# Margin comments on the Faraday growth law

**The line.** A soft gold bond pad plated from an Au(I) sulfite bath has, after time $t$, the thickness

$$h=\frac{\eta M j t}{nF\rho}.$$

Here $M$ is the molar mass of the deposited atoms, $\rho$ the mass density of the deposit with any voids included, $n$ the number of electrons per deposited atom, and $F=N_Ae$ the Faraday constant. The current density $j$ is counted positive when it reduces gold. Both $j$ and $\eta$ are constant, and $h=0$ at $t=0$. The pad grows in a resist opening with vertical insulating walls, and its growing face is assumed to stay flat and parallel to the wafer, so it keeps the area $A$.

**On "current density".** The $j$ in the law is the total current through the pad face divided by $A$. It includes the current that makes something other than gold. The area is that of the open pads, because the resist passes no current. If the area of the whole wafer were used instead, $j$ would come out multiplied by the open fraction of the wafer, and so would $h$.

**On "efficiency".** The efficiency $\eta$ is a ratio of charges: the charge consumed in reducing gold that stays in the pad, divided by all the charge passed. It is not a ratio of energies. The cell voltage does not enter it, so a higher resistance of the bath at the same $j$ and $\eta$ costs energy but leaves $h$ unchanged.

**On "electrons per atom".** The gold is taken to be present as the disulfite complex, which is reduced by

$$\mathrm{Au(SO_3)_2^{3-}+e^-\rightarrow Au+2\,SO_3^{2-}}.$$

The charge on the left is $-3-1=-4$, and on the right it is $2(-2)=-4$. One electron is used per atom, so $n=1$. The number 3 in the charge of the complex is not $n$; the second derivation shows where it goes.

If the same reaction is written with all coefficients doubled, it takes two electrons and yields two atoms. The mass deposited per mole of reaction is then $2M$, and the ratio $2M/2=M/1$ is unchanged. The Nernst equation has the same property. With $Q_r$ the reaction quotient, doubling turns $(RT/F)\ln Q_r$ into $(RT/2F)\ln Q_r^2$, which is the same number. What must not be mixed is an $n$ from one way of writing the reaction with an $M$ from the other.

## First derivation: count electrons, then atoms

This route looks at the pad before and after plating and at the charge that went through the wire.

**Step 1, electrons.** The charge delivered to the pad is $Q=jAt$. It consists of $Q/e$ electrons.

**Step 2, where they go.** Each electron is consumed in reducing gold, consumed in another reaction, or left on the metal as part of the charge of the interface. Let the interface hold the same charge at the end as at the start. Then the first two groups account for all of $Q/e$, and by the definition of $\eta$ the first group has $\eta Q/e$ members.

**Step 3, atoms.** Every deposited atom uses $n$ electrons, so the number of atoms is

$$N=\frac{\eta Q}{ne}.$$

**Step 4, mass.** One atom has the mass $M/N_A$. The deposit therefore has the mass

$$m=\frac{M}{N_A}\,\frac{\eta Q}{ne}=\frac{\eta M Q}{nF}.$$

**Step 5, thickness.** The deposit fills a straight prism of base $A$ and height $h$, so $m=\rho Ah$. Inserting $Q=jAt$ and dividing by $\rho A$ gives

$$h=\frac{\eta M jAt}{nF\rho A}=\frac{\eta M j t}{nF\rho}.$$

The area cancels because the base that receives the current is also the base of the prism.

**The same steps in numbers.** Take $j=$ 3 mA/cm² for 1200 s and an atomic mass of 196.967 amu. The model deposit has an assumed density of 19 g/cm³ and an assumed efficiency of 0.98. Then 2.25 × 10¹⁹ electrons arrive per cm², and 2.20 × 10¹⁹ gold atoms per cm² are deposited. Their mass is 7.20 mg/cm², and the pad is 3790 nm thick. The growth rate is 3.16 nm/s. A target of 5000 nm needs

$$t=\frac{nF\rho h}{\eta M j},$$

which is 1580 s in this model.

## Second derivation: follow ions to a moving surface

This route stays in the bath. It does not count electrons in the wire; it finds the speed of the surface from the fluxes of dissolved species.

**Step 1, geometry.** Let $z$ point from the pad into the bath. Solid gold fills $0<z<h(t)$, and the bath lies above it. The surface moves at $v=dh/dt$. The double layer is treated as part of the surface, with constant contents. The solid holds $c_s=\rho/M$ moles of gold per volume. The bath holds $c(z,t)$ moles of complex per volume, with molar flux $N(z,t)$ counted positive along $+z$.

**Step 2, gold balance.** A column of unit area from $z=0$ to a fixed height $L$ in the bath contains

$$G=c_sh+\int_h^L c\,dz$$

moles of gold. Gold can leave through the top, so $dG/dt=-N(L)$. Differentiating the integral with its moving lower limit gives

$$\frac{dG}{dt}=c_sv-c(h)\,v+\int_h^L\frac{\partial c}{\partial t}\,dz.$$

No complex forms or decomposes within the bath, so $\partial c/\partial t=-\partial N/\partial z$, and the last integral is $N(h)-N(L)$. The terms in $N(L)$ cancel, which leaves

$$c_sv=c(h)\,v-N(h).$$

The right side is the rate per area at which the moving surface takes up complex. Part of it is complex that flows down to the surface, and part is complex that the advancing surface meets on its way. Call this rate $J$. Then

$$v=\frac{J}{c_s}=\frac{JM}{\rho}.$$

**Step 3, current in the bath.** For each dissolved species $i$ with charge number $z_i$, define in the same way $J_i=c_iv-N_i$, taken just outside the double layer. The current density towards the pad is

$$j=-F\sum_i z_iN_i=F\sum_i z_iJ_i-Fv\sum_i z_ic_i .$$

The bath is electrically neutral there, so the last sum vanishes and

$$j=F\sum_i z_iJ_i.$$

The current is thus the same whether the fluxes are measured relative to the wafer or to the moving surface. Since the charge in the double layer is constant, this $j$ equals the current density in the metal.

**Step 4, reactions.** Let gold be reduced at the molar rate $r_1$ per area. Let the side reaction of the model be

$$\mathrm{2\,H_2O+2\,e^-\rightarrow H_2+2\,OH^-}$$

at the rate $r_2$. The surface takes up complex at $J=r_1$. It releases sulfite and hydroxide, so their uptake rates are $-2r_1$ and $-2r_2$. All other ions have zero uptake. The sum is

$$\frac{j}{F}=(-3)r_1+(-2)(-2r_1)+(-1)(-2r_2)=r_1+2r_2.$$

The complex brings three negative charges to the surface, and the two sulfite ions carry four away. The difference is the one positive charge per atom that the electron from the metal balances. This is how $n=1$ arises although the ion that carries the gold has charge $-3$.

**Step 5, efficiency.** The share of the current that reduces gold is $\eta=r_1/(r_1+2r_2)$. Together with the sum in step 4 this gives

$$r_1=\frac{\eta j}{F},\qquad r_2=\frac{(1-\eta)j}{2F}.$$

**Step 6, growth.** Inserting $J=r_1$ in step 2 yields $v=\eta Mj/(F\rho)$. With constant $\eta$ and $j$ and with $h(0)=0$, integration over time gives

$$h=\frac{\eta M j t}{F\rho},$$

which is the law for $n=1$.

**For other baths.** Let one metal atom be formed from species with coefficients $\nu_i$, positive for those consumed and negative for those released. Charge conservation in the reaction requires $\sum_i\nu_iz_i=n$, because the metal atom is neutral. The reaction then contributes $nFr_1$ to the current, so $r_1=\eta j/(nF)$. If each metal-bearing ion brings one atom, step 2 applies as before, and the general law follows.

**On the dissolved gold that the surface meets.** If the term $c(h)v$ were dropped in step 2, the uptake would be set equal to $-N(h)$. That is too small by the fraction $c(h)/c_s$, which equals the mass of dissolved gold per volume at the surface divided by $\rho$. For an assumed 0.01 g/cm³ of dissolved gold at the surface, the fraction is 0.053 percent. The growth law needs no such correction, because the charge balance and the gold balance both contain the full uptake $J$.

## What each route assumes

**Both routes** assume that charge and gold atoms are conserved, that the face is flat with constant area, that the deposit has one density $\rho$, and that gold is deposited by the current alone. If a chemical reducing agent in the bath added gold at a molar rate $g$ per area, the growth rate would be $(M/\rho)\,(\eta j/nF+g)$. Neither route uses an equilibrium potential or a rate law for the reaction.

**The first route** further assumes that the interface holds equal charge at the start and at the end. It takes $\eta$ as the share of the total charge and $n$ from the reaction. It needs no statement about which ions carry the current, about neutrality of the bath, or about the nature of the side reaction. What happens between start and end may vary, provided that $\eta$ refers to the whole charge.

**The second route** further assumes a neutral bath outside the double layer, constant contents of the double layer at every instant, the two stated surface reactions, and no reaction of the complex within the bath. In return it gives the speed of the surface at each instant, and it derives both $n$ and the meaning of $\eta$ from the ion fluxes.

## Comments on the constants that may not be constant

**On "$jt$" when the current changes.** Let the charging of the double layer be neglected while the current varies. The speed from the second route then holds at each instant, so for varying current and efficiency

$$h=\frac{M}{nF\rho}\int_0^t\eta j\,dt'=\frac{M\bar\eta}{nF\rho}\int_0^t j\,dt',\qquad \bar\eta=\frac{\int_0^t\eta j\,dt'}{\int_0^t j\,dt'}.$$

The mean efficiency is weighted with charge, not with time. Take a current that rises linearly from zero, and a model in which the lost share is proportional to the current and reaches $b$ at the end. With $s$ the elapsed fraction of the time, $j\propto s$ and $\eta=1-bs$. Then

$$\bar\eta=\frac{\int_0^1(1-bs)s\,ds}{\int_0^1 s\,ds}=1-\frac{2b}{3},$$

whereas the time average is $1-b/2$. For an assumed $b=$ 0.09 the two are 0.940 and 0.955. The time average is the larger one, since it gives too much weight to the early period in which little gold was plated. A thickness computed with it is too large by 1.6 percent.

**On "$j$" when pads differ.** Let two pads of equal area carry $j_0(1+\delta)$ and $j_0(1-\delta)$. With equal efficiency their thicknesses stand in the ratio $(1+\delta)/(1-\delta)$, while their mean is that of a pad at $j_0$. The total charge therefore fixes the mean thickness and says nothing about the spread. If the efficiency falls with current as $\eta=1-\beta j/j_0$, the mean of $\eta j$ is

$$\frac{j_0}{2}\left[(1+\delta)\bigl(1-\beta(1+\delta)\bigr)+(1-\delta)\bigl(1-\beta(1-\delta)\bigr)\right]=j_0\left[1-\beta(1+\delta^2)\right].$$

In this model the spread lowers the mean thickness as well, by the share $\beta\delta^2$ of the loss-free value.

**On the charge of the double layer.** At switch-on, part of the current charges the interface. Model the interface as a capacitance $C$ per area in parallel with a linear reaction resistance $R_c$ times area. Let it start at rest, where no reaction current flows. With $\varphi$ the magnitude of the potential shift, $j=C\,d\varphi/dt+\varphi/R_c$. The reaction current is

$$j_r=\frac{\varphi}{R_c}=j\left(1-e^{-t/\tau}\right),\qquad \tau=R_cC,$$

and the charge used by reactions up to time $t$ is

$$\int_0^t j_r\,dt'=j\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The missing charge approaches $j\tau$. With the efficiency applied to $j_r$, the pad lags by at most $v\tau$, where $v$ is the steady growth rate. For an assumed $\tau=$ 0.001 s this is 0.0032 nm.

The missing charge is stored, not lost. When the current is switched off after a time $T$ and the circuit is left open, the interface discharges through the reaction. The reaction current then decays as $j(1-e^{-T/\tau})e^{-t'/\tau}$, with $t'$ counted from switch-off. Its integral over all later times is $j\tau(1-e^{-T/\tau})$, equal to the deficit. If $\eta$ is the same during discharge, the final thickness is that of the simple law with $t=T$. This agrees with the first route, which required equal interface charge at start and end.

The curve with double-layer charging falls behind the simple law while the current flows and catches up with it after switch-off. Plotted is the thickness in units of $v\tau$ against the time since switch-on in units of $\tau$, for a constant current that is switched off at $T=4\tau$ and the same $\eta$ throughout.

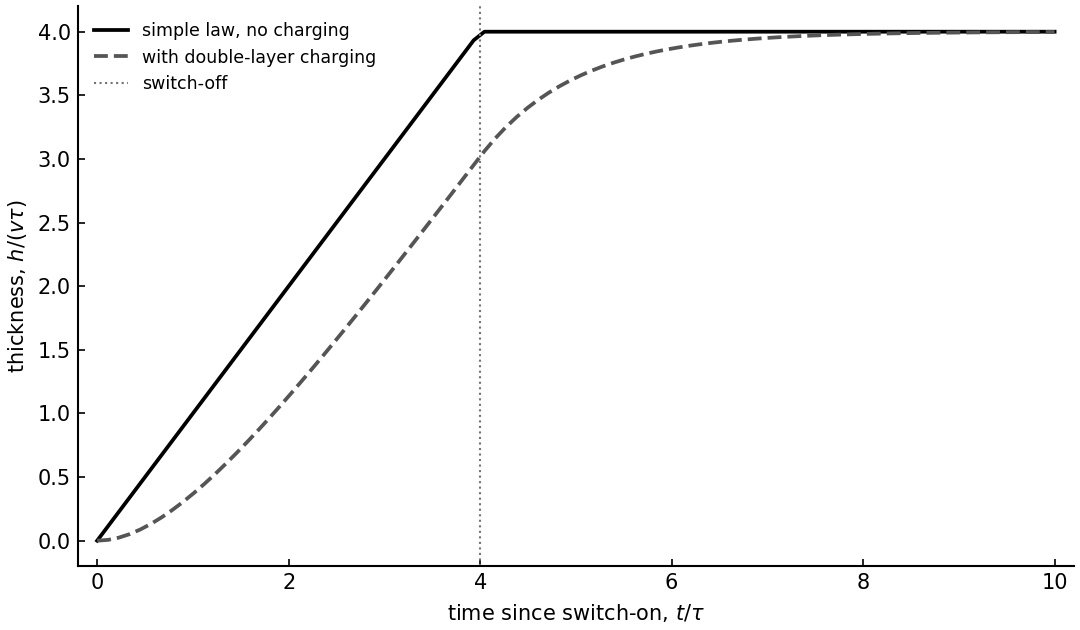

## Comments on the density

**On voids.** Thickness fixes the ratio $\eta/\rho$, not $\eta$ by itself:

$$\frac{\eta}{\rho}=\frac{nFh}{Mjt}.$$

Suppose a deposit has a void fraction $p$, so that its density is $(1-p)\rho$, and an observer computes the efficiency from $h$ with the void-free $\rho$. The apparent efficiency is then $\eta/(1-p)$. For an assumed $p=$ 0.03 and the assumed $\eta=$ 0.98 it is 1.010. This is larger than one, though no charge has been created. Weighing avoids the ambiguity. If the voids add no mass, $\eta=nFm/(MQ)$ contains no density at all.

**On the temperature of $\rho$.** The pad grows in a warm bath and is measured at room temperature. Let a gold film with cube axes along the pad edges and the normal be free of stress when deposited, at $\Delta T$ above room temperature. Let it then cool on a rigid substrate that does not contract, with linear elastic response. Its area stays fixed, whereas a free film would shrink by the strain $x=\alpha\Delta T$ along each edge. To first order, the clamped film at room temperature is stretched by $x$ along both edges. Zero stress along the normal requires

$$C_{11}\varepsilon_z+2C_{12}x=0,\qquad \varepsilon_z=-\frac{2C_{12}}{C_{11}}x.$$

The volume exceeds that of the unstressed film by the fraction $2x+\varepsilon_z$. Since mass and area are fixed, the thickness is

$$h=h_0\left[1+2\alpha\Delta T\left(1-\frac{C_{12}}{C_{11}}\right)\right],$$

where $h_0$ is the growth law with the unstressed room-temperature density. The compiled values are $\alpha=$ 14.2 ppm/K at 293 K (Kaye and Laby Online), and $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa at room temperature (Blaschke). With $\alpha$ held constant and $\Delta T=$ 40 K, the relative change is 174 parts per million. For the model pad above this amounts to 0.66 nm.